\section*{State and conventions}

I consider spin-$\tfrac12$ fermions of mass $m$ in a periodic cube of volume $V$. Wave vectors $k$ and positions $r$ are three-dimensional vectors. A one-particle mode is labelled $\alpha=(k,\sigma)$, and its operators obey $\{c_\alpha,c^\dagger_\beta\}=\delta_{\alpha\beta}$ and $\{c_\alpha,c_\beta\}=0$. With $x=(r,\sigma)$ the field operator is
\begin{equation}
\psi(x)=\frac{1}{\sqrt V}\sum_k e^{ik\cdot r}c_{k\sigma},
\end{equation}
and an integral over $x$ includes the sum over spin.

I fix a chemical potential $\mu>0$ and a gap $\Delta>0$, real and the same for every $k$, and define
\begin{equation}
\epsilon_k=\frac{\hbar^2|k|^2}{2m},\qquad \xi_k=\epsilon_k-\mu,\qquad E_k=\sqrt{\xi_k^2+\Delta^2}.
\end{equation}
My premise is that the system is in the zero-temperature BCS state
\begin{equation}\label{eq:state}
|\Psi\rangle=\prod_k\bigl(u_k+v_k\,c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}\bigr)|0\rangle ,
\end{equation}
where the product runs over all $k$ and the positive amplitudes are given by
\begin{equation}\label{eq:uv}
u_k^2=\frac12\Bigl(1+\frac{\xi_k}{E_k}\Bigr),\qquad v_k^2=\frac12\Bigl(1-\frac{\xi_k}{E_k}\Bigr).
\end{equation}
I call the two modes $(k,\uparrow)$ and $(-k,\downarrow)$ the block $k$. Each factor in \eqref{eq:state} is even in the fermion operators, so it commutes with the operators of all other blocks, and it is normalised because $u_k^2+v_k^2=1$. At large $|k|$ the weight $v_k^2$ falls as $|k|^{-4}$. Hence $\sum_k v_k^2$ converges, and $|\Psi\rangle$ is a normalised vector in Fock space. Angle brackets denote expectation values in this state, $\hat N$ is the number operator, and $N=\langle\hat N\rangle$.

I define the one-body and two-body reduced density matrices by
\begin{equation}
\gamma(x,x')=\langle\psi^\dagger(x')\psi(x)\rangle ,
\end{equation}
\begin{equation}\label{eq:def}
\Gamma_2(x_1,x_2;x_1',x_2')=\tfrac12\langle\psi^\dagger(x_1')\psi^\dagger(x_2')\psi(x_2)\psi(x_1)\rangle .
\end{equation}
Their traces are $N$ and $\tfrac12\langle\hat N(\hat N-1)\rangle$, so $\Gamma_2$ counts each pair of particles once. Without the factor $\tfrac12$ every eigenvalue of $\Gamma_2$ found below would be doubled.

The operator $\Gamma_2$ acts on antisymmetric two-particle functions. I order the modes, with every spin-up mode before every spin-down mode, and use the orthonormal basis $|\alpha\beta\rangle=(|\alpha\rangle|\beta\rangle-|\beta\rangle|\alpha\rangle)/\sqrt2$ with $\alpha<\beta$. A matrix element in this basis contains four equal terms, a factor $\tfrac12$ from the two basis vectors and the factor $\tfrac12$ of \eqref{eq:def}. Therefore
\begin{equation}\label{eq:matrix}
\langle\alpha\beta|\Gamma_2|\alpha'\beta'\rangle=\langle c^\dagger_{\alpha'}c^\dagger_{\beta'}c_\beta c_\alpha\rangle .
\end{equation}

The thermodynamic limit means $V\to\infty$ at fixed $m$, $\mu$ and $\Delta$. I say that a density matrix has off-diagonal long-range order if its largest eigenvalue, divided by $V$, tends to a positive number in this limit. Limits of large separation and of weak coupling are taken after the thermodynamic limit.

\section*{The contractions}

Within one block, let $|k\rangle=(u_k+v_kc^\dagger_{k\uparrow}c^\dagger_{-k\downarrow})|0\rangle$. The anticommutation rules give
\begin{equation}
\begin{aligned}
c_{k\uparrow}|k\rangle&=v_k\,c^\dagger_{-k\downarrow}|0\rangle, &\qquad c^\dagger_{-k\downarrow}|k\rangle&=u_k\,c^\dagger_{-k\downarrow}|0\rangle,\\
c_{-k\downarrow}|k\rangle&=-v_k\,c^\dagger_{k\uparrow}|0\rangle, & c^\dagger_{k\uparrow}|k\rangle&=u_k\,c^\dagger_{k\uparrow}|0\rangle .
\end{aligned}
\end{equation}
It follows that the combinations
\begin{equation}
A_k=u_kc_{k\uparrow}-v_kc^\dagger_{-k\downarrow},\qquad B_k=u_kc_{-k\downarrow}+v_kc^\dagger_{k\uparrow}
\end{equation}
annihilate $|\Psi\rangle$. They are canonical fermion operators: $\{A_k,A_k^\dagger\}=\{B_k,B_k^\dagger\}=u_k^2+v_k^2=1$, while $\{A_k,B_k\}=u_kv_k-v_ku_k=0$, and the remaining anticommutators vanish term by term. The inverse transformation is
\begin{equation}\label{eq:inverse}
c_{k\uparrow}=u_kA_k+v_kB_k^\dagger,\qquad c_{-k\downarrow}=u_kB_k-v_kA_k^\dagger .
\end{equation}

I insert \eqref{eq:inverse} into a product of two operators. The terms that survive the expectation value are those with $\langle A_kA_k^\dagger\rangle=\langle B_kB_k^\dagger\rangle=1$. Using $v_{-k}=v_k$, I find the normal contraction
\begin{equation}\label{eq:normal}
\langle c^\dagger_{\alpha'}c_\alpha\rangle=n_\alpha\delta_{\alpha\alpha'},\qquad n_{k\sigma}=v_k^2 .
\end{equation}
The anomalous contraction $\kappa_{\alpha\beta}=\langle c_\beta c_\alpha\rangle$ is antisymmetric, and it vanishes unless $\alpha$ and $\beta$ are the two modes of one block. In that case
\begin{equation}\label{eq:Fk}
\kappa_{k\uparrow,-k\downarrow}=F_k,\qquad F_k=u_kv_k=\frac12\sqrt{1-\frac{\xi_k^2}{E_k^2}}=\frac{\Delta}{2E_k}.
\end{equation}
I give names to two sums:
\begin{equation}\label{eq:N0}
N=2\sum_kv_k^2,\qquad N_0=\sum_kF_k^2=\sum_k\frac{\Delta^2}{4E_k^2}.
\end{equation}
Since $F_k^2=u_k^2v_k^2\le v_k^2$, the second sum converges and obeys $N_0\le N/2$.

The state is the vacuum of a set of canonical fermion operators in which the $c_\alpha$ and $c_\alpha^\dagger$ are linear, so Wick's theorem applies. The four operators in \eqref{eq:matrix} can be paired in three ways, and the crossed pairing carries a minus sign:
\begin{equation}\label{eq:wick}
\langle c^\dagger_{\alpha'}c^\dagger_{\beta'}c_\beta c_\alpha\rangle
=\kappa_{\alpha\beta}\kappa^*_{\alpha'\beta'}
+n_\alpha n_\beta\bigl(\delta_{\alpha\alpha'}\delta_{\beta\beta'}-\delta_{\alpha\beta'}\delta_{\beta\alpha'}\bigr).
\end{equation}
For the diagonal element belonging to block $k$ this gives $u_k^2v_k^2+v_k^4=v_k^2$, which is the probability, read directly from \eqref{eq:state}, that the block is occupied.

\section*{The one-body matrix has no long-range order}

By \eqref{eq:normal}, the eigenfunctions of $\gamma$ are the plane waves, with eigenvalues $v_k^2<1$. The largest eigenvalue divided by $V$ therefore tends to zero, and $\gamma$ has no off-diagonal long-range order.

In position space the same contraction gives, in the thermodynamic limit,
\begin{equation}\label{eq:g}
\gamma(x,x')=\delta_{\sigma\sigma'}\,g(r-r'),\qquad g(r)=\int\frac{d^3k}{(2\pi)^3}\,v_k^2\,e^{ik\cdot r}.
\end{equation}
The function $v_k^2$ is bounded and falls as $|k|^{-4}$, so it is absolutely integrable in three dimensions. The Riemann--Lebesgue lemma then yields
\begin{equation}\label{eq:gdecay}
g(r)\to0\qquad\text{as }|r|\to\infty .
\end{equation}

\section*{Factorisation of the two-body matrix}

I transform the anomalous contraction to position space. For spins $\sigma_1=\uparrow$ and $\sigma_2=\downarrow$, the block $k$ contributes $F_ke^{ik\cdot r_1}e^{-ik\cdot r_2}/V$. Exchanging the spins changes the sign, because $\kappa$ is antisymmetric and $F_{-k}=F_k$. Thus
\begin{equation}\label{eq:Fr}
\langle\psi(x_2)\psi(x_1)\rangle=S_{\sigma_1\sigma_2}F(r_1-r_2),\qquad F(r)=\frac1V\sum_kF_k\,e^{ik\cdot r},
\end{equation}
with $S_{\uparrow\downarrow}=-S_{\downarrow\uparrow}=1$ and $S_{\uparrow\uparrow}=S_{\downarrow\downarrow}=0$. The amplitude is a spin singlet multiplied by an even function of the relative coordinate. The series for $F(r)$ converges in mean square because $\sum_kF_k^2$ is finite. In the thermodynamic limit it becomes the Fourier transform of the square-integrable function $F_k$, and I understand equations that contain $F(r)$ to hold almost everywhere.

Multiplying \eqref{eq:wick} by the four plane waves and summing over modes, I obtain
\begin{equation}\label{eq:kernel}
\begin{aligned}
\Gamma_2(x_1,x_2;x_1',x_2')={}&\tfrac12S_{\sigma_1\sigma_2}S_{\sigma_1'\sigma_2'}\,F(r_1-r_2)F^*(r_1'-r_2')\\
&+\tfrac12\bigl[\gamma(x_1,x_1')\gamma(x_2,x_2')-\gamma(x_1,x_2')\gamma(x_2,x_1')\bigr].
\end{aligned}
\end{equation}
Now I translate both primed positions by a common vector $R$, holding the unprimed positions fixed. The first line does not change, since it depends on the two relative coordinates alone. Every factor $\gamma$ in the second line connects an unprimed position with a primed one, so it tends to zero by \eqref{eq:gdecay}. Hence
\begin{equation}\label{eq:factor}
\lim_{|R|\to\infty}\Gamma_2=\tfrac12S_{\sigma_1\sigma_2}S_{\sigma_1'\sigma_2'}\,F(r_1-r_2)F^*(r_1'-r_2').
\end{equation}
At large separation $\Gamma_2$ factorises into a function of the unprimed pair and the complex conjugate of the same function of the primed pair. The limit is not identically zero, because $F_k>0$.

The squared norm of the function $S_{\sigma_1\sigma_2}F(r_1-r_2)/\sqrt2$ that appears here follows from Parseval's theorem. The spin sum gives a factor 2 and the integral over the common position a factor $V$, so that
\begin{equation}\label{eq:norm}
\frac12\int dx_1\,dx_2\,\bigl|S_{\sigma_1\sigma_2}F(r_1-r_2)\bigr|^2=V\int d^3r\,|F(r)|^2=\sum_kF_k^2=N_0 .
\end{equation}

\section*{The spectrum at finite volume}

Equation \eqref{eq:norm} shows that the pair function
\begin{equation}
\varphi(x_1,x_2)=\frac{S_{\sigma_1\sigma_2}F(r_1-r_2)}{\sqrt{2N_0}},\qquad
|\varphi\rangle=\frac{1}{\sqrt{N_0}}\sum_kF_k\,|k{\uparrow},-k{\downarrow}\rangle ,
\end{equation}
is normalised. In the ordered basis the last product of Kronecker symbols in \eqref{eq:wick} vanishes, since $\alpha<\beta$ and $\alpha'<\beta'$ exclude $\alpha=\beta'$ together with $\beta=\alpha'$. What remains is the operator identity
\begin{equation}\label{eq:split}
\Gamma_2=N_0|\varphi\rangle\langle\varphi|+X,\qquad X=\sum_{\alpha<\beta}n_\alpha n_\beta\,|\alpha\beta\rangle\langle\alpha\beta| .
\end{equation}
The operator $X$ is diagonal with entries between 0 and 1, so $0\le X\le1$.

I check the normalisation by taking the trace. With $v_k^4=v_k^2-F_k^2$,
\begin{equation}
\operatorname{Tr}X=\tfrac12N^2-\sum_kv_k^4=\tfrac12N(N-1)+N_0 ,
\end{equation}
and \eqref{eq:split} gives $\operatorname{Tr}\Gamma_2=\tfrac12N(N-1)+2N_0$. Independently, the blocks in \eqref{eq:state} are occupied with independent probabilities $v_k^2$, so the number $M$ of occupied blocks has
\begin{equation}\label{eq:variance}
\langle M\rangle=\frac N2,\qquad \bigl\langle(M-N/2)^2\bigr\rangle=\sum_kv_k^2(1-v_k^2)=N_0 .
\end{equation}
The particle number is $2M$. Therefore $\langle\hat N^2\rangle=N^2+4N_0$, and $\tfrac12\langle\hat N(\hat N-1)\rangle$ equals the trace just found.

Being positive and of finite trace, $\Gamma_2$ has eigenvalues that I can order as $\lambda_1\ge\lambda_2\ge\dots\ge0$. For any normalised pair function $\chi$,
\begin{equation}\label{eq:rayleigh}
\langle\chi|\Gamma_2|\chi\rangle=N_0\,|\langle\varphi|\chi\rangle|^2+\langle\chi|X|\chi\rangle .
\end{equation}
The right side is at most $N_0+1$, and for $\chi=\varphi$ it is at least $N_0$. For every $\chi$ orthogonal to $\varphi$ it is at most 1. The variational principle turns the first two statements into bounds on $\lambda_1$, and the min--max theorem turns the third into a bound on $\lambda_2$:
\begin{equation}\label{eq:bounds}
N_0\le\lambda_1\le N_0+1,\qquad \lambda_2\le1 .
\end{equation}
If $\chi_1$ is the normalised eigenvector belonging to $\lambda_1$, then \eqref{eq:rayleigh} gives $N_0\le\lambda_1\le N_0|\langle\varphi|\chi_1\rangle|^2+1$, that is,
\begin{equation}\label{eq:overlap}
|\langle\varphi|\chi_1\rangle|^2\ge1-\frac1{N_0}.
\end{equation}

For $N_0>1$ I can also write an equation for $\lambda_1$ itself. On the vectors $|k{\uparrow},-k{\downarrow}\rangle$ the matrix \eqref{eq:split} is $F_kF_{k'}+v_k^4\delta_{kk'}$, and it does not connect them to the other basis vectors. The components of the eigenvector thus satisfy $(\lambda_1-v_k^4)\chi_{1,k}=F_k\sum_{k'}F_{k'}\chi_{1,k'}$, where the sum is nonzero by \eqref{eq:overlap}. Dividing by $\lambda_1-v_k^4>0$, multiplying by $F_k$ and summing over $k$ gives
\begin{equation}
\sum_k\frac{F_k^2}{\lambda_1-v_k^4}=1 .
\end{equation}

\section*{The large eigenvalue in the thermodynamic limit}

The summand $F_k^2$ is continuous and falls as $|k|^{-4}$, so $V^{-1}\sum_k$ goes over into $\int d^3k/(2\pi)^3$. For a function of $\epsilon_k$ this is an integral over energy with the density of states per unit volume and per spin direction,
\begin{equation}
D(\epsilon)=\frac{|k|^2}{2\pi^2}\frac{d|k|}{d\epsilon}=\frac{m\sqrt{2m\epsilon}}{2\pi^2\hbar^3}.
\end{equation}
Writing $n_0$ for the limit of $N_0/V$, I have
\begin{equation}\label{eq:n0int}
n_0=\frac{m\sqrt{2m}}{2\pi^2\hbar^3}\,\frac{\Delta^2}{4}\,J,\qquad
J=\int_0^\infty\frac{\sqrt\epsilon\,d\epsilon}{(\epsilon-\mu)^2+\Delta^2}
=\int_{-\infty}^{\infty}\frac{y^2\,dy}{(y^2-\mu)^2+\Delta^2},
\end{equation}
where I put $\epsilon=y^2$ and used the evenness of the integrand.

The integrand falls as $y^{-2}$, so I may close the contour in the upper half-plane. Let $z=\sqrt{\mu+i\Delta}$ be the root in the first quadrant. The enclosed poles are $y=z$ and $y=-z^*$, at which $y^2-\mu$ equals $i\Delta$ and $-i\Delta$ respectively. Both are simple, with residue $y/[4(y^2-\mu)]$. The residue theorem gives
\begin{equation}
J=2\pi i\Bigl(\frac{z}{4i\Delta}+\frac{z^*}{4i\Delta}\Bigr)=\frac{\pi}{\Delta}\operatorname{Re}z .
\end{equation}
Since $(\operatorname{Re}z)^2=\tfrac12(|z|^2+\operatorname{Re}z^2)$, the result is
\begin{equation}\label{eq:n0}
n_0=\frac\pi4\,\Delta\,D(\epsilon_*),\qquad \epsilon_*=\frac{\mu+\sqrt{\mu^2+\Delta^2}}{2}.
\end{equation}
This is positive for every $\Delta>0$. By \eqref{eq:bounds}, $\lambda_1/V\to n_0$, so $\Gamma_2$ has off-diagonal long-range order. A single eigenvalue grows with the volume, all the others stay at or below 1, and by \eqref{eq:overlap} the overlap of its eigenvector with $\varphi$ tends to 1 in modulus.

\section*{Weak coupling}

To compare $N_0$ with the number $N/2$ of pairs that the particles can form, I define the Fermi energy through the density $n=\lim N/V$:
\begin{equation}\label{eq:EF}
n=2\int_0^{E_F}D(\epsilon)\,d\epsilon=\tfrac43E_F\,N(0),\qquad N(0)=D(E_F).
\end{equation}
Here $N(0)$ is the density of states at the Fermi energy, per unit volume and for one spin direction. Dividing \eqref{eq:n0} by $n/2$ and using $D\propto\sqrt\epsilon$, I find the condensed fraction
\begin{equation}\label{eq:fraction}
f=\frac{2n_0}{n}=\frac{3\pi}{8}\,\frac{\Delta}{E_F}\sqrt{\frac{\epsilon_*}{E_F}} .
\end{equation}

Weak coupling means $\delta=\Delta/\mu\to0$. From \eqref{eq:n0}, $\epsilon_*/\mu=1+O(\delta^2)$, and it remains to relate $E_F$ to $\mu$. I compare $v_k^2$ with the step function $\theta(-\xi_k)$, whose density is $n_\mu=\tfrac43\mu D(\mu)$. The difference is $v_k^2$ for $\xi_k>0$ and $-u_k^2$ for $\xi_k<0$, so its modulus is the smaller of $u_k^2$ and $v_k^2$. The larger of the two is at least $\tfrac12$, which gives
\begin{equation}
|v_k^2-\theta(-\xi_k)|\le2u_k^2v_k^2=2F_k^2 .
\end{equation}
Summing over $k$ and both spins yields $|n-n_\mu|\le4n_0$. With $n/n_\mu=(E_F/\mu)^{3/2}$ this reads
\begin{equation}\label{eq:eta}
\Bigl|\Bigl(\frac{E_F}{\mu}\Bigr)^{3/2}-1\Bigr|\le\frac{3\pi}{4}\,\delta\sqrt{\frac{\epsilon_*}{\mu}} .
\end{equation}
Hence $E_F/\mu=1+O(\delta)$ and $\epsilon_*/E_F=1+O(\delta)$. Equations \eqref{eq:n0} and \eqref{eq:fraction} become
\begin{equation}\label{eq:weak}
N_0\simeq\frac\pi4\,N(0)\,V\Delta,\qquad f\simeq\frac{3\pi}{8}\,\frac{\Delta}{E_F},
\end{equation}
with relative corrections at most of order $\Delta/E_F$. The order parameter $n_0$ thus vanishes linearly as the gap closes.

For a calculation of $E_F$ at finite $\delta$ I substitute $\xi=\Delta\sinh s$. Then $v^2=\tfrac12(1-\tanh s)$ and $[v^2-\theta(-\xi)]\,d\xi=\tfrac12\Delta\operatorname{sgn}(s)\,e^{-|s|}ds$, so that
\begin{equation}\label{eq:number}
\Bigl(\frac{E_F}{\mu}\Bigr)^{3/2}=1+\frac{3\delta}{4}\int_{-s_0}^{\infty}\operatorname{sgn}(s)\,e^{-|s|}\sqrt{1+\delta\sinh s}\;ds ,
\end{equation}
where $\sinh s_0=1/\delta$ marks the bottom of the band.

After a linear rise at small $\delta$, the condensed fraction \eqref{eq:fraction} bends over and stays below the bound $f=1$ set by $N_0\le N/2$. I plot it together with the weak-coupling form \eqref{eq:weak}, taking $E_F$ from \eqref{eq:number} in both, so that the curves depend on $\delta$ alone. They merge as $\delta\to0$, while at larger $\delta$ the weak-coupling form overestimates $f$ and eventually crosses the bound.

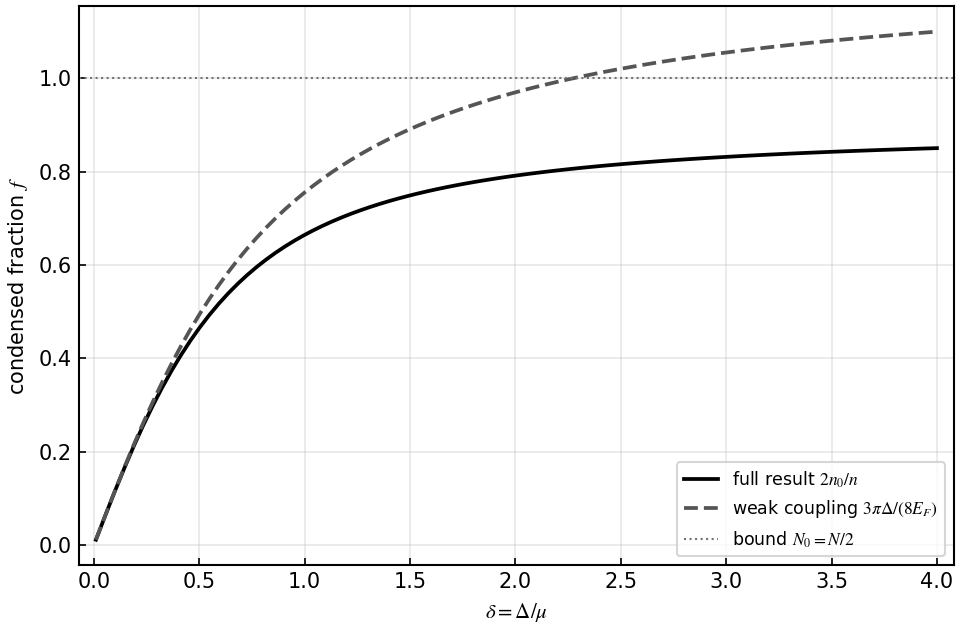

\section*{The size of the pair function}

I define the pair size $\ell$ as the root-mean-square relative distance in $\varphi$, in the thermodynamic limit. Multiplication by $r$ corresponds to a gradient in $k$, so Parseval's theorem gives
\begin{equation}
\ell^2=\frac{\int d^3r\,|r|^2|F(r)|^2}{\int d^3r\,|F(r)|^2}=\frac{\int d^3k\,|\nabla_kF_k|^2}{\int d^3k\,F_k^2}.
\end{equation}
I use $dF_k/d\xi_k=-\Delta\xi_k/(2E_k^3)$ and $|\nabla_k\xi_k|^2=2\hbar^2\epsilon_k/m$, and put $\xi=\Delta t$:
\begin{equation}
\ell^2=\frac{2\hbar^2\mu}{m\Delta^2}\,
\frac{\int_{-1/\delta}^\infty(1+\delta t)^{3/2}\,t^2(1+t^2)^{-3}\,dt}{\int_{-1/\delta}^\infty(1+\delta t)^{1/2}(1+t^2)^{-1}\,dt}.
\end{equation}
For $\delta\le1$, replacing $1+\delta t$ by $1+|t|$ bounds both integrands by integrable functions. By dominated convergence the upper integral tends to $\pi/8$ and the lower one to $\pi$ as $\delta\to0$. With $k_F=\sqrt{2mE_F}/\hbar$ the weak-coupling size is
\begin{equation}\label{eq:size}
\ell\simeq\frac{E_F}{\sqrt2\,k_F\Delta}.
\end{equation}
The eigenfunction that carries the order therefore has a finite extent in the relative coordinate, while it is uniform in the centre-of-mass coordinate.

\section*{A state of fixed particle number}

The state \eqref{eq:state} is a superposition $\sum_M\sqrt{p_M}\,|\Psi_M\rangle$ of normalised states with $2M$ particles. The operator in \eqref{eq:def} conserves particle number, so cross terms vanish and $\Gamma_2=\sum_Mp_M\Gamma_2^{(M)}$. Each $\Gamma_2^{(M)}$ is the two-body matrix of $|\Psi_M\rangle$ and is thereby representable by a pure state of $2M$ fermions. Put $q_M=\langle\varphi|\Gamma_2^{(M)}|\varphi\rangle$. Equation \eqref{eq:rayleigh} gives $\sum_Mp_Mq_M\ge N_0$. Yang's theorem for $2M$ fermions bounds every eigenvalue of the two-body matrix, in my normalisation, by $M$, so $0\le q_M\le M$.

I choose a window $|M-N/2|\le w$. Outside it,
\begin{equation}
q_M\le\frac N2+\Bigl|M-\frac N2\Bigr|\le\Bigl(\frac{N}{2w^2}+\frac1w\Bigr)\Bigl(M-\frac N2\Bigr)^2 .
\end{equation}
By \eqref{eq:variance}, these values of $M$ contribute at most $N_0[N/(2w^2)+1/w]$ to $\sum_Mp_Mq_M$. The rest must come from inside the window, where the probabilities sum to at most 1. Taking $w=N^{2/3}$, with $N$ large enough for the bracket below to be positive, I conclude that some $M$ in the window has
\begin{equation}
q_M\ge N_0\Bigl(1-\tfrac12N^{-1/3}-N^{-2/3}\Bigr).
\end{equation}
The largest eigenvalue of $\Gamma_2^{(M)}$ is at least $q_M$, and $2M/V\to n$ throughout the window. There is thus a sequence of states of definite particle number, with the same limiting density, whose largest two-body eigenvalue per volume is asymptotically at least $n_0$. The macroscopic eigenvalue does not require a superposition of different particle numbers.

\section*{Numerical illustration: the gap of niobium}

For niobium I take the gap as given, $\Delta=$ 1.5 meV. I represent the electrons by a model with one parabolic band, an assumed mass equal to the free-electron mass and an assumed chemical potential $\mu=$ 5 eV. The numbers that follow belong to this model.

The coupling parameter is $\delta=$ 3.00 × 10⁻⁴. Quadrature of \eqref{eq:number} gives $E_F/\mu-1=$ 2.4 × 10⁻⁷, within the bound \eqref{eq:eta}. From \eqref{eq:EF}, the density of states is $N(0)=$ 7.62 eV$^{-1}$\,nm$^{-3}$ and the electron density is $n=$ 5.08 × 10²² cm$^{-3}$. Equation \eqref{eq:n0} gives the large eigenvalue per volume, $n_0=$ 8.97 × 10¹⁸ cm$^{-3}$, and \eqref{eq:fraction} gives the condensed fraction $f=$ 3.53 × 10⁻⁴. The weak-coupling fraction \eqref{eq:weak} exceeds this by a relative amount of 1.1 × 10⁻⁷. With $k_F=$ 11.5 nm$^{-1}$, the pair size \eqref{eq:size} is $\ell=$ 206 nm.

I multiply the limiting densities by the volume of a cube of assumed side 10000 nm, which is 49 times the pair size. The cube then holds $N/2=$ 2.54 × 10¹³ pairs, and $N_0=$ 8.97 × 10⁹. By \eqref{eq:bounds}, the largest eigenvalue of $\Gamma_2$ lies between $N_0$ and $N_0+1$, while every other eigenvalue of $\Gamma_2$, and every eigenvalue of $\gamma$, is at most 1.